Dear Ruth,

An epitaxy exhaust carries hydrogen, chlorine and nitrogen. Take standard flows of 60, 40 and 300 $\mathrm{cm^3\,s^{-1}}$ for $\mathrm{H_2}$, $\mathrm{Cl_2}$ and $\mathrm{N_2}$. If the hydrogen and chlorine react until one of them is used up, which one is left, and how much of it?

The gases are treated as ideal and all flows refer to the same standard temperature and pressure, so that standard volume flows $Q$ are proportional to molar flows. Nitrogen is inert here. The fuel fraction of the undiluted pair is
\begin{equation}
x=\frac{Q_{\mathrm{H_2}}}{Q_{\mathrm{H_2}}+Q_{\mathrm{Cl_2}}}=0.600,
\label{eq:pair}
\end{equation}
with nitrogen left out of the denominator. The stoichiometric value $x_{\mathrm{st}}$ is the one at which fuel and oxidiser are used up together. Below it the fuel runs out first, above it the oxidiser does.

\paragraph{A wrong attempt.} The argument in this paragraph contains a false step, and its answer is wrong. It starts from the combustion of hydrogen,
\begin{equation}
2\,\mathrm{H_2}+\mathrm{O_2}\rightarrow 2\,\mathrm{H_2O},
\label{eq:water}
\end{equation}
and reads off the stoichiometric fraction of hydrogen as
\begin{equation}
x_{\mathrm{st}}=\frac{2}{2+1}=\frac{2}{3}\qquad\text{(wrong for this exhaust)}.
\label{eq:slip}
\end{equation}
The fraction in \eqref{eq:pair} lies below $2/3$, so the attempt declares the mixture rich in chlorine and lets all the hydrogen react. Each hydrogen molecule is then assigned $(1-x_{\mathrm{st}})/x_{\mathrm{st}}=1/2$ of an oxidiser molecule, and the chlorine left over comes out as
\begin{equation}
Q'_{\mathrm{Cl_2}}=Q_{\mathrm{Cl_2}}-\tfrac12 Q_{\mathrm{H_2}}
=10\ \mathrm{cm^3\,s^{-1}}\qquad\text{(wrong)}.
\label{eq:wrongleft}
\end{equation}
Since all the hydrogen has reacted, and each $\mathrm{H_2}$ supplies the hydrogen of two $\mathrm{HCl}$, the attempt also gives
\begin{equation}
Q'_{\mathrm{HCl}}=2Q_{\mathrm{H_2}}=120\ \mathrm{cm^3\,s^{-1}}\qquad\text{(wrong)}.
\label{eq:wronghcl}
\end{equation}
Its verdict is an exhaust with some chlorine left and no hydrogen.

\paragraph{The symptom.} Count chlorine atoms. I quote atom flows in the same unit as the gas flows, so that a flow $Q$ of $\mathrm{Cl_2}$ carries an atom flow $2Q$ and a flow $Q$ of $\mathrm{HCl}$ carries $Q$. The feed brings in
\begin{equation}
2Q_{\mathrm{Cl_2}}=80\ \mathrm{cm^3\,s^{-1}},
\end{equation}
whereas the products claimed in \eqref{eq:wrongleft} and \eqref{eq:wronghcl} carry out
\begin{equation}
Q'_{\mathrm{HCl}}+2Q'_{\mathrm{Cl_2}}=140\ \mathrm{cm^3\,s^{-1}}.
\end{equation}
More chlorine leaves than enters. No steady stream can do that, so the answer fails whatever the kinetics may be.

\paragraph{The faulty line.} It is \eqref{eq:slip}. Equation \eqref{eq:water} is balanced, and $2/3$ is the right fraction for hydrogen in oxygen. The fault is to carry the fraction over to chlorine as if it belonged to the fuel. It belongs to the pair. An $\mathrm{O_2}$ molecule takes four electrons on its way to water, and a $\mathrm{Cl_2}$ molecule takes two on its way to $\mathrm{HCl}$.

\paragraph{The mended derivation.} Use oxidation numbers, with the convention that in the products hydrogen has $+1$, fluorine and chlorine have $-1$, oxygen has $-2$, and nitrogen ends as $\mathrm{N_2}$ with $0$. In a neutral molecule these numbers add up to zero.

Let $\nu_f$ be the sum of the final oxidation numbers of all atoms that one fuel molecule brings in. The initial numbers add up to zero, so $\nu_f$ is also the total rise, which is the number of electrons the molecule gives. Likewise let $-\nu_o$ be the sum of the final numbers of the atoms in one oxidiser molecule, which then takes $\nu_o$ electrons.

Suppose that $n_f$ fuel molecules and $n_o$ oxidiser molecules turn completely into the stated neutral products. The final oxidation numbers of all atoms add up to zero, so
\begin{equation}
n_f\nu_f-n_o\nu_o=0 .
\label{eq:balance}
\end{equation}
Hence $n_f/n_o=\nu_o/\nu_f$. Dividing $n_f$ by $n_f+n_o$ gives
\begin{equation}
\boxed{\,x_{\mathrm{st}}=\frac{n_f}{n_f+n_o}=\frac{\nu_o}{\nu_o+\nu_f}\,}
\label{eq:rule}
\end{equation}
The oxidiser's number stands in the numerator: an oxidiser molecule that takes more electrons serves more fuel molecules.

For hydrogen $\nu_f=2$. The oxidisers follow from the convention. In $\mathrm{N_2O}$ the nitrogen ends at $0$ and the oxygen at $-2$, so $\nu_o=2$. In $\mathrm{NF_3}$ the nitrogen ends at $0$ and three fluorines end at $-1$, so $\nu_o=3$. The full list for hydrogen is
\begin{center}
\begin{tabular}{llcc}
Oxidiser & Reaction & $\nu_o$ & $x_{\mathrm{st}}$\\ \hline
$\mathrm{O_2}$ & $2\mathrm{H_2}+\mathrm{O_2}\rightarrow2\mathrm{H_2O}$ & 4 & $2/3$\\
$\mathrm{NF_3}$ & $3\mathrm{H_2}+2\mathrm{NF_3}\rightarrow\mathrm{N_2}+6\mathrm{HF}$ & 3 & $3/5$\\
$\mathrm{N_2O}$ & $\mathrm{H_2}+\mathrm{N_2O}\rightarrow\mathrm{N_2}+\mathrm{H_2O}$ & 2 & $1/2$\\
$\mathrm{F_2}$ & $\mathrm{H_2}+\mathrm{F_2}\rightarrow2\mathrm{HF}$ & 2 & $1/2$\\
$\mathrm{Cl_2}$ & $\mathrm{H_2}+\mathrm{Cl_2}\rightarrow2\mathrm{HCl}$ & 2 & $1/2$
\end{tabular}
\end{center}

The products have to be named before the electrons are counted. Silane in chlorine shows why. If the products are $\mathrm{SiCl_4}$ and $\mathrm{HCl}$, silicon ends at $+4$ and the four hydrogens at $+1$, so $\nu_f=8$ and $x_{\mathrm{st}}=1/5$. If they are solid silicon and $\mathrm{HCl}$, silicon ends at $0$, so $\nu_f=4$ and $x_{\mathrm{st}}=1/3$. The rule is the same in both cases, but the reaction is not.

\paragraph{The exhaust again.} For hydrogen in chlorine the stoichiometric fraction is $1/2$, and the fraction in \eqref{eq:pair} lies above it. The mixture is rich in hydrogen and the chlorine runs out. One $\mathrm{Cl_2}$ uses $\nu_o/\nu_f=1$ molecule of $\mathrm{H_2}$, so the reacted stream carries
\begin{align}
Q''_{\mathrm{H_2}}&=Q_{\mathrm{H_2}}-Q_{\mathrm{Cl_2}}=20\ \mathrm{cm^3\,s^{-1}},
\label{eq:left}\\
Q''_{\mathrm{HCl}}&=2Q_{\mathrm{Cl_2}}=80\ \mathrm{cm^3\,s^{-1}},
\end{align}
and no chlorine gas. The chlorine atoms now balance, because all of them sit in the $\mathrm{HCl}$. With the nitrogen included, hydrogen makes up 5\,\% of the reacted stream. The wrong attempt had put it at zero.

\paragraph{The size of the error.} In the stoichiometric fraction the slip amounts to
\begin{equation}
\frac23-\frac12=\frac16,
\end{equation}
which is one third of the correct value. In the flow ratio it is larger. By \eqref{eq:balance} the stoichiometric ratio $n_f/n_o$ is $\nu_o/\nu_f$, so replacing $\nu_o=2$ by $\nu_o=4$ doubles it. For the chlorine flow above, the stoichiometric hydrogen flow is 40 $\mathrm{cm^3\,s^{-1}}$, and the slip makes it 80 $\mathrm{cm^3\,s^{-1}}$. Every hydrogen flow between these two is assigned the wrong leftover gas, and ours is one of them.

Which gas is left over as the hydrogen feed changes, and what does the slip say instead? The plot shows the leftover flows of $\mathrm{H_2}$ and $\mathrm{Cl_2}$ by both counts, with the chlorine feed held at 40 $\mathrm{cm^3\,s^{-1}}$. Between hydrogen feeds of 40 and 80 $\mathrm{cm^3\,s^{-1}}$ the correct count leaves hydrogen while the slip leaves chlorine, and the vertical line marks our exhaust in that range.

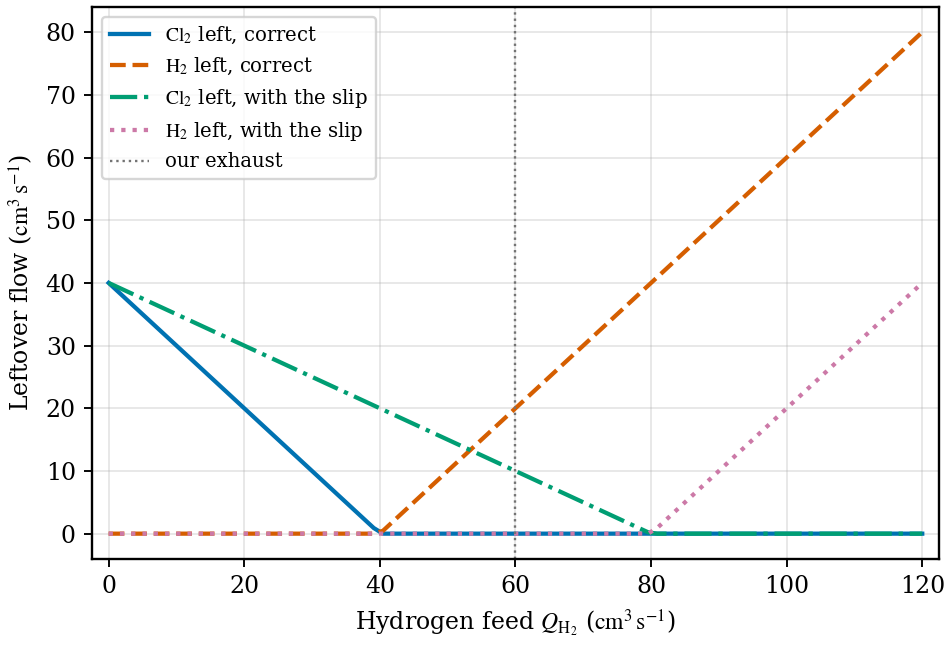

Dilution does not remove the error. If nitrogen makes up a fraction $d$ of the unreacted stream, the pair makes up $1-d$, and the stoichiometric hydrogen fraction of the whole stream is
\begin{equation}
y_{\mathrm{st}}=(1-d)\,x_{\mathrm{st}} .
\label{eq:dilute}
\end{equation}
Here $d=0.750$. The correct value is $y_{\mathrm{st}}=0.125$, the slip gives 0.167, and the stream itself has 0.150. The factor $4/3$ between the wrong and the correct value is the same as without nitrogen.

The slip also misplaces the composition that releases the most heat. Per mole of the undiluted pair, the reaction $\mathrm{H_2}+\mathrm{Cl_2}\rightarrow2\mathrm{HCl}$ can run to the extent
\begin{equation}
\xi(x)=\min(x,\,1-x)\quad\text{(in moles of reaction)},
\end{equation}
since it stops when either gas is used up. In an ideal mixture, with reactants and products compared at the same temperature and pressure, the heat is $\xi$ times a fixed reaction enthalpy. The extent rises up to $x=1/2$ and falls beyond it. At $x=1/2$ it is $1/2$, and at $x=2/3$ it is $1/3$. Someone who takes $2/3$ as the composition of greatest heat release therefore sets the heat per mole of pair at two thirds of its true maximum.

\paragraph{Other fuels in chlorine.} The same slip can be sized for any fuel whose $\nu_f$ is the same in oxygen and in chlorine. The error in the fraction is
\begin{equation}
\Delta=\frac{4}{4+\nu_f}-\frac{2}{2+\nu_f}
=\frac{2\nu_f}{(4+\nu_f)(2+\nu_f)}
=\frac{2}{\nu_f+6+8/\nu_f}.
\label{eq:delta}
\end{equation}
The arithmetic mean of $\nu_f$ and $8/\nu_f$ is at least their geometric mean $\sqrt8$, so $\nu_f+8/\nu_f\ge4\sqrt2$ and
\begin{equation}
\Delta\le\frac{1}{3+2\sqrt2}=3-2\sqrt2\approx 0.172 .
\end{equation}
Hydrogen, with $\Delta=1/6\approx 0.167$, comes within 2.9\,\% of this bound.

\paragraph{When oxygen joins the chlorine.} Suppose that air or oxygen enters the same exhaust, and that the products are $\mathrm{HCl}$ and $\mathrm{H_2O}$. The sum of oxidation numbers now has one term for each oxidiser $j$, and \eqref{eq:balance} becomes
\begin{equation}
n_f\nu_f=\sum_j n_j\nu_j .
\label{eq:mixed}
\end{equation}
With the mean $\bar\nu=\sum_j n_j\nu_j/\sum_j n_j$ over the oxidiser molecules, the rule keeps its form,
\begin{equation}
x_{\mathrm{st}}=\frac{\bar\nu}{\bar\nu+\nu_f},
\end{equation}
where $x_{\mathrm{st}}$ is the fuel fraction among fuel and oxidiser molecules. For hydrogen in a mixture of chlorine and oxygen, $\bar\nu$ lies between 2 and 4, so $x_{\mathrm{st}}$ lies between $1/2$ and $2/3$. The value used in the wrong attempt is the end point at which no chlorine is left among the oxidisers.

In our exhaust the hydrogen of \eqref{eq:left} still has two electrons per molecule to give, and each $\mathrm{O_2}$ takes four. An oxygen flow of
\begin{equation}
Q_{\mathrm{O_2}}=\tfrac12\,Q''_{\mathrm{H_2}}=10\ \mathrm{cm^3\,s^{-1}}
\end{equation}
would use it up. The mean is then $\bar\nu=2.40$ and the stoichiometric fraction is 0.545, which equals the hydrogen fraction among the hydrogen, chlorine and oxygen fed in. The wrong attempt saw no hydrogen left for that oxygen to meet.